# Generation-recombination noise of a single level

## 1. Setup and claim

**System.** A box of volume $V$ in the n-type GaN buffer of an AlGaN/GaN transistor. It holds

- $N$ free electrons, density $n=N/V$;
- $M=N_tV$ identical traps with one level each; a trap is empty or holds one electron;
- $K$ electrons in total, shared between band and level, with $K$ fixed by neutrality of the box.

So $K-N$ traps are filled and $M-K+N$ are empty. The filled fraction is $f_t=(K-N)/M$.

**Transitions.** Only the conduction band exchanges electrons with the level. One electron moves at a time:

- emission, $N\to N+1$, at rate $g(N)=\dfrac{c_n}{V}\,N_1\,(K-N)$;
- capture, $N\to N-1$, at rate $r(N)=\dfrac{c_n}{V}\,N\,(M-K+N)$.

Here $c_n$ is the capture coefficient and $N_1=n_1V$. For non-degenerate electrons $n_1=N_c\,e^{-(E_c-E_t)/k_BT}$, with the degeneracy factor of the level absorbed in $E_t$.

**Steady point.** $N_0$ is defined by $g(N_0)=r(N_0)\equiv g_0$. Since $g$ falls and $r$ rises with $N$, there is one such point. From here on $n$ and $f_t$ are taken at $N_0$, and primes are derivatives with respect to $N$ at $N_0$.

**Conventions.** $\Delta N=N-N_0$, $\omega=2\pi f$, and $S_N(f)$ is one-sided: $\int_0^\infty S_N\,df=\mathrm{var}(N)$.

**Claim** (leading order for large $V$ at fixed densities):

$$\frac1\tau=r'-g',\qquad \mathrm{var}(N)=g_0\tau,\qquad S_N(f)=\frac{4\,\mathrm{var}(N)\,\tau}{1+(2\pi f\tau)^2}.$$

For the single level:

$$\frac1\tau=c_n\left[n+n_1+N_t(1-f_t)\right],\qquad \frac1{\mathrm{var}(N)}=\frac1{N_0}+\frac1{M f_t(1-f_t)}.$$

**The relaxation rate.** Differentiate the two rates:

$$g'=-\frac{c_n}{V}N_1,\qquad r'=\frac{c_n}{V}\left[(M-K+N_0)+N_0\right].$$

Their difference, with $M-K+N_0=M(1-f_t)$, is the stated $1/\tau$. Both rates are at most quadratic in $N$, so the drift has two terms and no more:

$$g(N)-r(N)=-\frac{\Delta N}{\tau}-\frac{c_n}{V}\,\Delta N^2. \tag{1}$$

## 2. Route A: stationary distribution, then decay of correlations

**Step 1: no net flow.** Let $P(N)$ be the stationary probability. The states lie on a line. At the upper end $g(K)=0$. At the lower end $r=0$, because either no free electron or no empty trap is left. Stationarity then forces the net flow across every link to vanish:

$$P(N)\,g(N)=P(N+1)\,r(N+1). \tag{2}$$

**Step 2: variance for general rates.** Take rates of the form $V\times$(smooth function of $N/V$). Put $N=N_0+x$ in (2), take logarithms and expand to first order:

$$\ln\frac{P(N_0+x+1)}{P(N_0+x)}\simeq\frac{g'x}{g_0}-\frac{r'(x+1)}{g_0}=-\frac{x}{g_0\tau}-\frac{r'}{g_0}.$$

Add up the steps from $0$ to $x-1$:

$$\ln P(N_0+x)=\ln P(N_0)-\frac{x(x-1)}{2g_0\tau}-\frac{r'x}{g_0}.$$

This is a Gaussian in $x$. The terms linear in $x$ shift its centre by $\tfrac12-r'\tau$, which does not grow with $V$. The quadratic term sets the width:

$$\mathrm{var}(N)=g_0\tau.$$

Since $g_0\propto V$ while $\tau$ is independent of $V$, the width grows as $\sqrt V$. The next term in $\ln P$ is of order $x^3/V^2$. At $x\sim\sqrt V$ it is of order $V^{-1/2}$ and vanishes in the limit.

**Step 3: variance for the level, by counting.** For the trap rates, recursion (2) is solved by

$$P(N)\propto\frac{N_1^{\,N}}{N!\,(K-N)!\,(M-K+N)!}.$$

Check: the ratio $P(N+1)/P(N)$ is $N_1(K-N)/[(N+1)(M-K+N+1)]$, which equals $g(N)/r(N+1)$. With Stirling's formula for large numbers,

$$-\frac{d^2\ln P}{dN^2}\bigg|_{N_0}=\frac1{N_0}+\frac1{Mf_t}+\frac1{M(1-f_t)}=\frac1{N_0}+\frac1{Mf_t(1-f_t)}.$$

The left side is $1/\mathrm{var}(N)$ of the Gaussian.

**Step 4: decay of a deviation.** The master equation is

$$\dot P_N=g(N-1)P_{N-1}+r(N+1)P_{N+1}-[g(N)+r(N)]P_N.$$

Multiply by $N$ and sum over $N$. The result is $d\langle N\rangle/dt=\langle g\rangle-\langle r\rangle$. To leading order the right side is $-\langle\Delta N\rangle/\tau$. An ensemble that starts with $\Delta N(0)=x$ therefore has the mean $x\,e^{-t/\tau}$ at $t>0$.

**Step 5: correlation function.** Multiply by $x$ and average over the stationary distribution. Stationarity makes the result even in $t$:

$$C(t)=\langle\Delta N(0)\,\Delta N(t)\rangle=\mathrm{var}(N)\,e^{-|t|/\tau}.$$

**Step 6: spectrum.** The Wiener-Khinchin theorem in the one-sided convention gives

$$S_N(f)=4\int_0^\infty C(t)\cos\omega t\,dt=\frac{4\,\mathrm{var}(N)\,\tau}{1+\omega^2\tau^2}.$$

## 3. Route B: random source, then response

No stationary distribution is computed here. The spectrum comes first and the variance follows from it.

**Step 1: split the rate of change.** Let $J_g(t)$ and $J_r(t)$ be the trains of unit pulses that mark emissions and captures. Then $\dot N=J_g-J_r$. Subtract and add the rates:

$$\dot N=g(N)-r(N)+\xi(t),\qquad \xi=\left[J_g-g(N)\right]-\left[J_r-r(N)\right].$$

**Step 2: strength of the source.** Let $dW$ be the integral of $\xi$ over a short interval $dt$. Given the past,

- an upward jump has probability $g\,dt$ and a downward jump $r\,dt$, so $dW$ has mean zero;
- each jump has square one, so $dW^2$ has mean $(g+r)\,dt$ to first order in $dt$.

A later $dW$ has mean zero whatever happened earlier, so the product of two $dW$ from disjoint intervals averages to zero. Hence

$$\langle\xi(t)\xi(t')\rangle=\langle g+r\rangle\,\delta(t-t')\simeq2g_0\,\delta(t-t').$$

Emission and capture contribute $g_0$ each. Their signs differ, but their squares add. The one-sided spectrum is twice the Fourier transform of this correlation:

$$S_\xi=4g_0.$$

**Step 3: response.** With the linear part of the drift,

$$\frac{d\,\Delta N}{dt}=-\frac{\Delta N}{\tau}+\xi(t).$$

Fourier transform over a long observation time. The boundary term from the derivative stays finite in mean square, so its share of the spectrum vanishes as that time grows. What remains is $(i\omega+1/\tau)\,\Delta N_\omega=\xi_\omega$, and

$$S_N(f)=\frac{S_\xi}{\omega^2+1/\tau^2}=\frac{4g_0\tau^2}{1+\omega^2\tau^2}.$$

**Step 4: variance.** Integrate over frequency, with $\int_0^\infty df/[1+(2\pi f\tau)^2]=1/(4\tau)$:

$$\mathrm{var}(N)=\int_0^\infty S_N\,df=g_0\tau.$$

Replacing $g_0\tau$ by $\mathrm{var}(N)$ in Step 3 gives the claimed spectrum.

**Step 5: variance for the level, by rates.** Use $g_0=r(N_0)=(c_n/V)\,N_0M(1-f_t)$:

$$\frac1{\mathrm{var}(N)}=\frac{1}{g_0\tau}=\frac{N_0+N_1+M(1-f_t)}{N_0M(1-f_t)}=\frac1{M(1-f_t)}+\frac{N_1}{N_0M(1-f_t)}+\frac1{N_0}.$$

The balance $g(N_0)=r(N_0)$ reads $N_1f_t=N_0(1-f_t)$. The middle term is therefore $1/(Mf_t)$. It combines with the first term to $1/[Mf_t(1-f_t)]$, as claimed.

## 4. What each route assumes

**Both routes**

- The rates depend on the present $N$ alone: the box is well mixed and has no memory.
- Electrons move one at a time, and $K$ is fixed.
- The process is stationary.
- $1/\tau>0$, so that deviations decay.
- The drift is linearised about $N_0$. By (1), the dropped part at $|\Delta N|=\sqrt{\mathrm{var}(N)}$ is smaller than the kept part by the factor $c_n\tau\sqrt{\mathrm{var}(N)}/V$, which falls as $V^{-1/2}$.

**Route A alone**

- The states form a line with closed ends. This is what turns stationarity into zero flow on each link. If the states formed loops, stationarity would not imply (2).
- $P(N)$ is wide compared with one electron, so that sums become Gaussian integrals and Stirling's formula applies.
- Wiener-Khinchin is applied to $N$ itself.

**Route B alone**

- The mean event rate $\langle g+r\rangle$ is replaced by its value $2g_0$ at the steady point.
- The observation time is long compared with $\tau$.
- Wiener-Khinchin is applied to the source $\xi$. The shape of $P(N)$ is not used, and neither is condition (2).

Thermal equilibrium enters neither route as a separate premise. The relation $N_1f_t=N_0(1-f_t)$ is the steady-state condition of the single level. Temperature enters through $n_1$.

## 5. Consequences

- The reciprocals add, so $\mathrm{var}(N)$ is below both $N_0$ and $Mf_t(1-f_t)$. 
- If $N_0\gg Mf_t(1-f_t)$, then $\mathrm{var}(N)\to Mf_t(1-f_t)$, the binomial variance of independent traps.
- If $N_0\ll Mf_t(1-f_t)$, then $\mathrm{var}(N)\to N_0$, the Poisson value.
- Let the box carry a current $I\propto N$ at fixed field and mobility. Then $S_I/I^2=S_N/N_0^2$. Since $\mathrm{var}(N)\propto V$, this scales as $1/V$.

## 6. Numbers for a model buffer

Temperature: 300 K. Assumed parameters of the model:

| Quantity | Value |
|---|---|
| level depth $E_c-E_t$ | 0.2 eV |
| $N_c$ | 2 × 10¹⁸ cm⁻³ |
| trap density $N_t$ | 10¹⁶ cm⁻³ |
| shared electrons $K/V$ | 6 × 10¹⁵ cm⁻³ |
| $c_n$ | 10⁻¹⁰ cm³/s |
| volume $V$ | 10⁻¹⁰ cm³ |

**Are holes needed?** The band gap of wurtzite GaN is 3.44 eV at 300 K (compiled value, Wing 2021). Assume a valence-band density of states $N_v$ of 10¹⁹ cm⁻³ and equal capture coefficients for holes and electrons. Empty traps take electrons from the valence band at a rate proportional to $p_1=N_v\,e^{-(E_t-E_v)/k_BT}$, and from the conduction band at a rate proportional to $n$, with the same prefactor. The ratio $p_1/n$ is 4.1 × 10⁻⁵¹, so the model keeps the conduction band alone.

**Steady point.** The balance $g=r$ is a quadratic equation for $n$. With $b=N_t-K/V+n_1$,

$$n=\tfrac12\left[\sqrt{b^2+4n_1K/V}-b\right].$$

| Result of the model | Value |
|---|---|
| $n_1$ | 8.73 × 10¹⁴ cm⁻³ |
| $n$ | 9.07 × 10¹⁴ cm⁻³ |
| $f_t$ | 0.509 |
| $\tau$ | 1.50 µs |
| corner frequency $f_c=1/(2\pi\tau)$ | 106 kHz |
| $N_0$ | 9.07 × 10⁴ |
| $Mf_t(1-f_t)$ | 2.50 × 10⁵ |
| $\mathrm{var}(N)$ | 6.65 × 10⁴ |
| $S_N(0)=4\,\mathrm{var}(N)\,\tau$ | 0.398 Hz⁻¹ |
| $S_N(f_c)$ | 0.199 Hz⁻¹ |
| $S_N(10f_c)$ | 0.00394 Hz⁻¹ |
| $S_I(0)/I^2$ | 4.84 × 10⁻¹¹ Hz⁻¹ |

The linearisation factor $c_n\tau\sqrt{\mathrm{var}(N)}/V$ is 3.9 × 10⁻⁴.

$K/V$ is varied in the plot of $\mathrm{var}(N)$ and its two limits, with $T=$ 300 K, $E_c-E_t=$ 0.2 eV, $N_c=$ 2 × 10¹⁸ cm⁻³, $N_t=$ 10¹⁶ cm⁻³ and $V=$ 10⁻¹⁰ cm³ held fixed. The variance stays below both limits: it approaches the Poisson value $N_0$ when few electrons are shared and the binomial value $Mf_t(1-f_t)$ when many are. It has its maximum near the crossing of the two limits, and the model buffer lies on the Poisson side of that crossing.

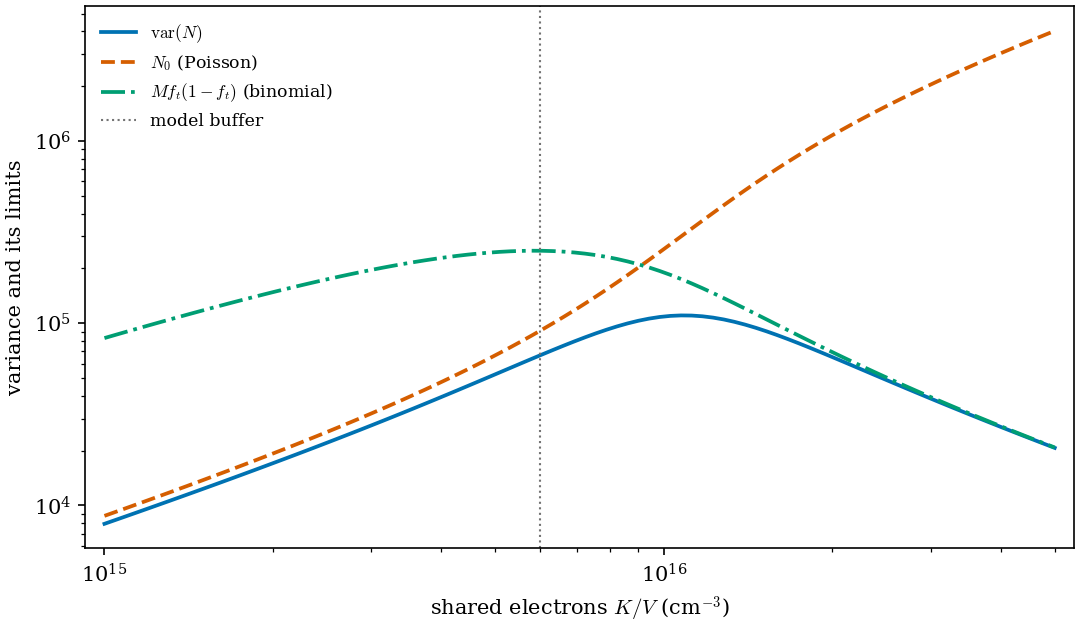

**Check on a small box.** Assume $M=$ 100, $K=$ 75 and $N_1=$ 25, and measure rates in units of $c_n/V$.

- Variance: the claim gives 12.50; summing the distribution of Route A, Step 3, term by term gives 12.53.
- Relaxation rate: the claim gives 100.0. Substituting $P_N(t)=\sqrt{P(N)}\,u_N(t)$ makes the master equation symmetric, with coupling $\sqrt{g(N)\,r(N+1)}$ between neighbours. The slowest non-zero decay rate of that matrix is 99.75.
- Source: $2g_0$ is 2500; the average $\langle g+r\rangle$ over the distribution is 2506.